\section*{Does a delayed threshold reading create a false power law?}

\subsection*{Question}

I am planning a high-temperature gate-bias test on n-channel SiC MOSFETs. The devices sit under positive gate bias for a stress time $t_s$ of up to 1000 h. The bias is then removed, and the threshold voltage is read after a delay $t_m$ of 1 h. Each stress time gets its own device, and all devices start in the same state.

I was told to expect a drift of the form
\begin{equation*}
\Delta V = K\ln\!\left(1+\frac{t_s}{t_m}\right),
\end{equation*}
with $K$ a constant. When I draw this function on log-log axes, its last decade resembles a straight line, so I could fit $\Delta V = A\,t_s^{\,n}$ and quote an exponent. But I put no power law in.

Where does the logarithm come from, what exponent will I read off, and may I use that exponent to extrapolate to longer stress?

\subsection*{Answer}

The exponent you read off is a local slope. With $r=t_s/t_m$ it equals
\begin{equation*}
n=\frac{r}{(1+r)\ln(1+r)} .
\end{equation*}
It starts from 1 at short stress and falls steadily, approaching $1/\ln r$ at long stress. It depends on your delay, and a power law fitted to two points of the curve overestimates the drift at later times. Here is the derivation, beginning with the logarithm.

\subsubsection*{1. Premises}

\begin{enumerate}
\item The drift comes from electron traps in a sheet at the oxide side of the interface. Each trap holds at most one electron and is empty before stress.
\item Under stress, an empty trap captures an electron at the rate $1/\tau$, and emission is absent. During the delay, a filled trap emits at the same rate $1/\tau$, and capture is absent. The equality of the two time constants is an assumption of the model, relaxed in section 6.
\item The time constants differ from trap to trap, with a constant areal density $g$ of traps per unit of $\ln\tau$, over all $\tau$ from zero to infinity.
\item The rates do not change with time within either phase or with the amount of trapped charge. The reading itself takes no time.
\end{enumerate}

I write $q>0$ for the elementary charge and $C_{\mathrm{ox}}$ for the oxide capacitance per area. A density $N$ of trapped electrons at the interface then shifts the threshold by $\Delta V=+qN/C_{\mathrm{ox}}$.

\subsubsection*{2. From the traps to the logarithm}

Let $f$ be the probability that a trap is filled. During stress,
\begin{equation}
\frac{df}{dt}=\frac{1-f}{\tau},\qquad f(0)=0
\quad\Longrightarrow\quad f(t_s)=1-e^{-t_s/\tau}.
\end{equation}
During the delay $df/dt=-f/\tau$, which multiplies this value by $e^{-t_m/\tau}$. At the reading,
\begin{equation}
f(t_s,t_m)=\left(1-e^{-t_s/\tau}\right)e^{-t_m/\tau}
= e^{-t_m/\tau}-e^{-(t_s+t_m)/\tau}.
\label{eq:occ}
\end{equation}
The first factor suppresses traps with $\tau\gg t_s$, which have not been filled. The second suppresses traps with $\tau\ll t_m$, which have already emptied.

Now sum over the traps. With $u=1/\tau$, the measure $d\tau/\tau$ becomes $du/u$ once the limits are put in ascending order, so
\begin{equation}
\Delta V=\frac{qg}{C_{\mathrm{ox}}}\int_0^\infty f\,\frac{d\tau}{\tau}
=K\int_0^\infty \frac{e^{-t_m u}-e^{-(t_s+t_m)u}}{u}\,du,
\qquad K=\frac{qg}{C_{\mathrm{ox}}}.
\label{eq:sum}
\end{equation}
The integrand can itself be written as an integral over an auxiliary time $v$:
\begin{equation}
\frac{e^{-t_m u}-e^{-(t_s+t_m)u}}{u}=\int_{t_m}^{t_s+t_m}e^{-vu}\,dv .
\end{equation}
Everything here is positive, so Tonelli's theorem permits the exchange of the two integrations:
\begin{equation}
\Delta V=K\int_{t_m}^{t_s+t_m}\!dv\int_0^\infty e^{-vu}\,du
=K\int_{t_m}^{t_s+t_m}\frac{dv}{v}
=K\ln\!\left(1+\frac{t_s}{t_m}\right).
\label{eq:log}
\end{equation}
This is the law you were given. The density of all traps diverges under premise 3, but the density of traps filled at the reading is finite.

\subsubsection*{3. The local exponent}

On log-log axes, the slope at fixed delay is
\begin{equation}
n\equiv\left.\frac{\partial\ln\Delta V}{\partial\ln t_s}\right|_{t_m}
=\frac{t_s}{\Delta V}\,\frac{\partial\Delta V}{\partial t_s}.
\label{eq:def}
\end{equation}
Differentiating \eqref{eq:log} gives
\begin{equation}
t_s\frac{\partial\Delta V}{\partial t_s}
=K\,\frac{t_s}{t_s+t_m}=K\,\frac{r}{1+r},
\qquad r=\frac{t_s}{t_m}.
\label{eq:num}
\end{equation}
Division by $\Delta V=K\ln(1+r)$ removes $K$:
\begin{equation}
\boxed{\,n(r)=\frac{r}{(1+r)\ln(1+r)}\,}
\label{eq:n}
\end{equation}
The trap density and the oxide capacitance have dropped out. What remains is the ratio of the two times you chose.

\subsubsection*{4. Why no power law is hidden in it}

Put $x=\ln(1+r)$, so that $r/(1+r)=1-e^{-x}$. Then
\begin{equation}
n=\frac{1-e^{-x}}{x}=\int_0^1 e^{-xw}\,dw .
\label{eq:int}
\end{equation}
For every $w>0$ the integrand falls as $x$ grows, and $x$ grows with $r$. So $n$ decreases strictly with $r$. A power law $A\,t_s^{\,p}$ on any interval of stress times would require $n=p$ throughout that interval. A strictly decreasing function cannot satisfy this, so \eqref{eq:log} is not a power law on any interval.

The two ends follow directly.

\textbf{Short stress.} As $r\to0$, also $x\to0$, and \eqref{eq:int} gives $n\to1$. Expanding to first order,
\begin{equation}
n=1-\frac{r}{2}+O(r^2).
\end{equation}
This is the linear start of the logarithm, $\Delta V\simeq K t_s/t_m$.

\textbf{Long stress.} For $r>1$ write
\begin{equation}
n\ln r=\frac{r}{1+r}\;\frac{\ln r}{\ln r+\ln(1+1/r)} .
\end{equation}
Both factors are below 1 and tend to 1 as $r\to\infty$. Hence $n$ approaches $1/\ln r$ from below in the sense that their ratio tends to 1, while $n$ itself tends to zero.

\subsubsection*{5. What the delay does}

Since $n$ depends on $t_s/t_m$ alone and decreases with it, a longer delay at the same stress time raises the exponent. If instead $t_m\to0$ at fixed $t_s$, then $r\to\infty$ and $n\to0$. In this model the nonzero slope at a given stress time is therefore set by the delay.

This gives you two tests.

\textbf{Change the delay.} Suppose the drift were $A(t_m)\,t_s^{\,p}$, with a delay that affects the prefactor but not $p$. Its log-log slope would be $p$ for every delay. Under \eqref{eq:log}, the slope at fixed $t_s$ changes with $t_m$ as \eqref{eq:n} prescribes.

\textbf{Change the axis.} Equation \eqref{eq:log} can be written, with any fixed reference time $t_0$, as
\begin{equation}
\Delta V=K\ln\frac{t_s+t_m}{t_0}-K\ln\frac{t_m}{t_0}.
\end{equation}
At fixed delay, $\Delta V$ against $\ln[(t_s+t_m)/t_0]$ is a straight line of slope $K$. A power law $A\,t_s^{\,p}$ with $A,p>0$ has the slope $Ap\,t_s^{\,p-1}(t_s+t_m)$ on this axis, which grows without bound as $t_s\to\infty$.

\subsubsection*{6. Unequal capture and emission times}

Let a trap with capture time $\tau$ have the emission time $\rho\tau$, with the same $\rho>0$ for all traps. In \eqref{eq:occ} the delay factor becomes $e^{-t_m/(\rho\tau)}$, which amounts to replacing $t_m$ by $t_m/\rho$. The integration goes through unchanged:
\begin{equation}
\Delta V=K\ln\!\left(1+\rho\,\frac{t_s}{t_m}\right).
\label{eq:rho}
\end{equation}
Equation \eqref{eq:n} then holds with $r=\rho t_s/t_m$. The straight-line axis becomes $\ln[(t_s+t_m/\rho)/t_0]$. Your formula is the case $\rho=1$, which I use from here on.

\subsubsection*{7. The fitted exponent and its extrapolation}

A line drawn through the readings at $t_a<t_b$ has the slope
\begin{equation}
n_{ab}=\frac{1}{\ln(t_b/t_a)}
\ln\frac{\ln(1+t_b/t_m)}{\ln(1+t_a/t_m)}
=\frac{1}{\ln(t_b/t_a)}\int_{t_a}^{t_b}n\!\left(\frac{t_s}{t_m}\right)\frac{dt_s}{t_s}.
\label{eq:chord}
\end{equation}
The second form follows by integrating \eqref{eq:def}. It shows that $n_{ab}$ is the average of the local slope over logarithmic time, so it lies between the slopes at the two ends.

Because the local slope decreases strictly, $\ln\Delta V$ is a strictly concave function of $\ln t_s$. The line through two of its points therefore lies below the curve between them and above it outside. Two ratios measure this.

At the geometric-mean time $t_g=\sqrt{t_at_b}$, the line gives the geometric mean of the two readings. The logarithmic law exceeds it by the factor
\begin{equation}
B=\frac{\ln(1+t_g/t_m)}{\sqrt{\ln(1+t_a/t_m)\,\ln(1+t_b/t_m)}}>1 .
\label{eq:bow}
\end{equation}
At a later time $t_L>t_b$, the extrapolated power law exceeds the logarithmic law by the factor
\begin{equation}
\Omega=\left(\frac{t_L}{t_b}\right)^{n_{ab}}
\frac{\ln(1+t_b/t_m)}{\ln(1+t_L/t_m)}>1 .
\label{eq:over}
\end{equation}

\subsubsection*{8. Numbers for your test}

Take the delay $t_m=1$ h and the premises above with $\rho=1$. No value of $K$ is needed, because the drift is expressed in units of $K$. Equations \eqref{eq:log} and \eqref{eq:n} give:

\begin{center}
\begin{tabular}{rcc}
\hline
$t_s$ (h) & $\Delta V/K$ & local exponent $n$\\
\hline
1 & 0.693 & 0.721\\
10 & 2.40 & 0.379\\
100 & 4.62 & 0.215\\
1000 & 6.91 & 0.145\\
\hline
\end{tabular}
\end{center}

At the end of the test $n=0.1446$, while the long-stress form gives $1/\ln r=0.1448$.

Now fit a power law through the readings at 100 h and 1000 h. Equation \eqref{eq:chord} gives the exponent $n_{ab}=0.175$. At the geometric-mean time of 316 h, the logarithmic law lies 2.0\% above the fitted line, from \eqref{eq:bow}. A scatter of the readings larger than this would hide the curvature at that point.

Extend the fitted line to 100000 h and \eqref{eq:over} gives $\Omega=1.34$: the power law predicts 1.34 times the drift that the logarithmic law gives there.

Extrapolating the power law fitted at 100 h and 1000 h is shown here on log-log axes, with the delay fixed at 1 h and $\rho=1$. Between the two fitted points the line nearly coincides with the logarithmic law. Outside them it lies above the law, and the gap widens towards 100000 h.

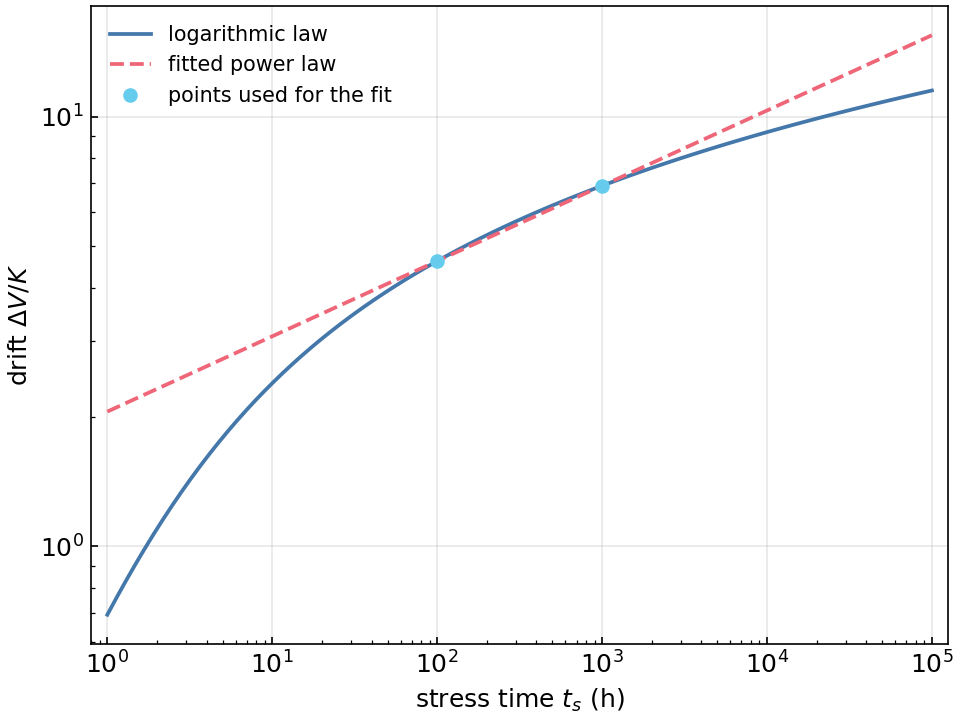

Finally, shorten the delay to 0.1 h and leave the traps and the stress as they were. The local exponent at 1000 h changes from 0.145 to 0.109. The traps are the same in both cases, so this change in the exponent comes from the delay.